\paragraph{What is counted.}
Take an infinite diamond lattice with cube edge $a$ and coordinates along the cube axes. An interface divides the atoms into two sets and stays within a bounded distance of a plane with unit normal $\mathbf n$. $N_b$ is the least number of bonds joining the sets per unit area of that plane. The assumption examined is that the lattice is unstrained. The bonds leaving an atom of sublattice A are then
\begin{equation}
\begin{aligned}
\mathbf d_0&=\tfrac a4(1,1,1), & \mathbf d_1&=\tfrac a4(1,-1,-1),\\
\mathbf d_2&=\tfrac a4(-1,1,-1), & \mathbf d_3&=\tfrac a4(-1,-1,1),
\end{aligned}
\end{equation}
each with number density $\rho=4/a^3$.

\paragraph{Why no cut does better.}
Send a fictitious unit current along every bond towards increasing $x$. Each atom has two bonds in and two out, so the current is conserved, with mean density
\begin{equation}
\mathbf J_x=\rho\,(\mathbf d_0+\mathbf d_1-\mathbf d_2-\mathbf d_3)=\frac{4}{a^2}\,\mathbf e_x .
\label{eq:current}
\end{equation}
A cut bond carries one unit across the interface in either direction, hence $N_b\ge|\mathbf n\cdot\mathbf J_x|$, and likewise for $y$ and $z$.

\paragraph{Why the bound is reached.}
By cubic symmetry take $n_x\ge n_y\ge n_z\ge0$. Pair the atoms along $\mathbf d_1$ and assign each pair to the side of the plane holding its A atom. The other bonds link pairs separated by $\mathbf d_j-\mathbf d_1$, so the cut density is
\begin{equation}
\rho\sum_{j\ne1}|\mathbf n\cdot(\mathbf d_j-\mathbf d_1)|
=\frac{2}{a^2}\bigl[(n_y+n_z)+(n_x-n_y)+(n_x-n_z)\bigr]=\frac{4n_x}{a^2}.
\label{eq:pairs}
\end{equation}
The unstrained minimum is therefore
\begin{equation}
N_b^0=\frac{4}{a^2}\max(|n_x|,|n_y|,|n_z|),
\label{eq:count}
\end{equation}
giving $a^2N_b^0=4$ on (100), 2.83 on (110) and 2.31 on (111).

\paragraph{Where zero strain enters.}
Current conservation and pairing rest on connectivity; the geometry enters through $\rho$ and $\mathbf d_j$. Apply a homogeneous deformation $F=1+\varepsilon$, with symmetric strain $\varepsilon$, that preserves all bonds and shifts the sublattices relatively by $\mathbf u$. Then $\mathbf d_j\to F\mathbf d_j+\mathbf u$ and $\rho\to\rho/\det F$. The shift cancels in both \eqref{eq:current} and \eqref{eq:pairs}, and the two arguments hold with $F^{T}\mathbf n$ replacing $\mathbf n$:
\begin{equation}
N_b=\frac{4\max_i|(F^{T}\mathbf n)_i|}{a^2\det F}.
\end{equation}

\paragraph{The first correction.}
A crystal face with unstrained unit normal $\mathbf m$ acquires the normal $\mathbf n=F^{-T}\mathbf m/|F^{-T}\mathbf m|$. Thus
\begin{equation}
\frac{N_b}{N_b^0}=\frac{1}{\det F\,|F^{-T}\mathbf m|}=1+\delta+O(\varepsilon^2),
\qquad
\delta=-\operatorname{tr}\varepsilon+\mathbf m\cdot\varepsilon\,\mathbf m .
\end{equation}
The correction $\delta$ is minus the sum of the two principal strains in the face: the same bonds occupy a changed area.

\paragraph{The fin sidewall.}
Model a fin with (110) sidewalls, height along $[001]$ and axis $\mathbf t$ along $[1\bar10]$. Assume linear elasticity and a uniform uniaxial stress $\sigma$ along $\mathbf t$, positive in tension, which leaves sidewalls and top free of traction. Then $\sigma_{xx}=\sigma_{yy}=-\sigma_{xy}=\sigma/2$. With $D=(C_{11}-C_{12})(C_{11}+2C_{12})$, Hooke's law for a cubic crystal gives
\begin{equation}
\varepsilon_{tt}=\sigma\left(\frac{C_{11}}{2D}+\frac{1}{4C_{44}}\right),
\qquad
\varepsilon_{zz}=-\frac{\sigma C_{12}}{D},
\end{equation}
and so
\begin{equation}
\delta=-(\varepsilon_{tt}+\varepsilon_{zz})
=-\sigma\left(\frac{C_{11}-2C_{12}}{2D}+\frac{1}{4C_{44}}\right).
\end{equation}

\paragraph{How large it is.}
Take the compiled silicon values $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa (Oses 2018), and an assumed compressive stress $\sigma=-1$~GPa. The model fin shortens by 0.592\,\% and grows in height by 0.214\,\%. Its minimum bond density rises by $\delta=0.378$\,\%, taking $a^2N_b$ from 2.828 to 2.839, with $a$ still the unstrained edge.

By \eqref{eq:count}, turning an unstrained sidewall through a small angle $\theta$ about $[001]$ multiplies its count by $\cos\theta+|\sin\theta|=1+|\theta|+O(\theta^2)$. To first order, the assumed stress therefore raises the density as much as a misalignment of 0.22 degrees.

The misalignment $\theta$, whose sign does not matter, is varied in the figure, which shows the excess of $N_b$ over its unstrained (110) value, both without stress and to first order in the strain at $\sigma=-1$~GPa. Both curves rise almost linearly, the compressed one lying higher by about $\delta$. The unstrained curve crosses the horizontal line, the level of the aligned but compressed sidewall, at 0.22 degrees.

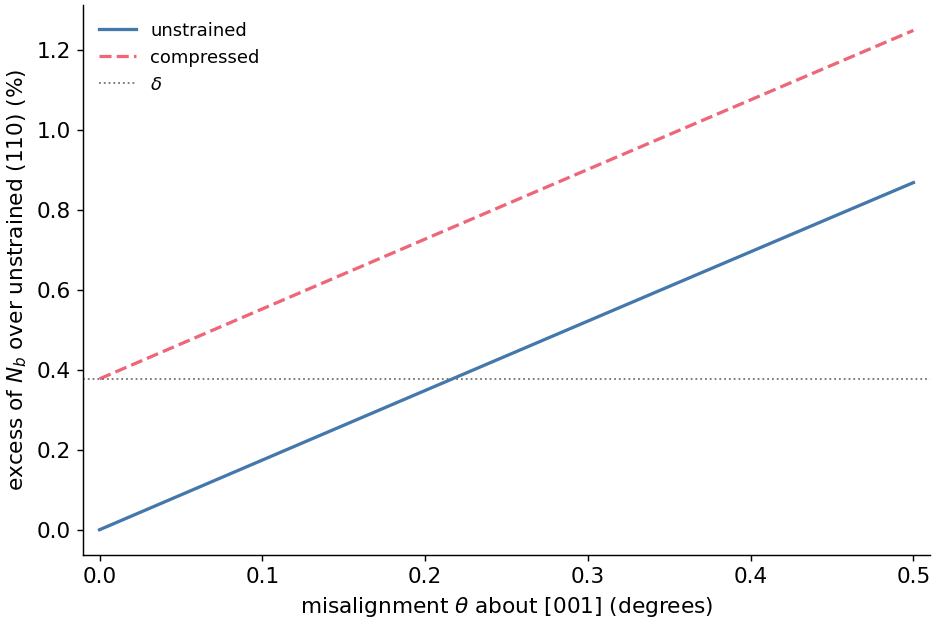

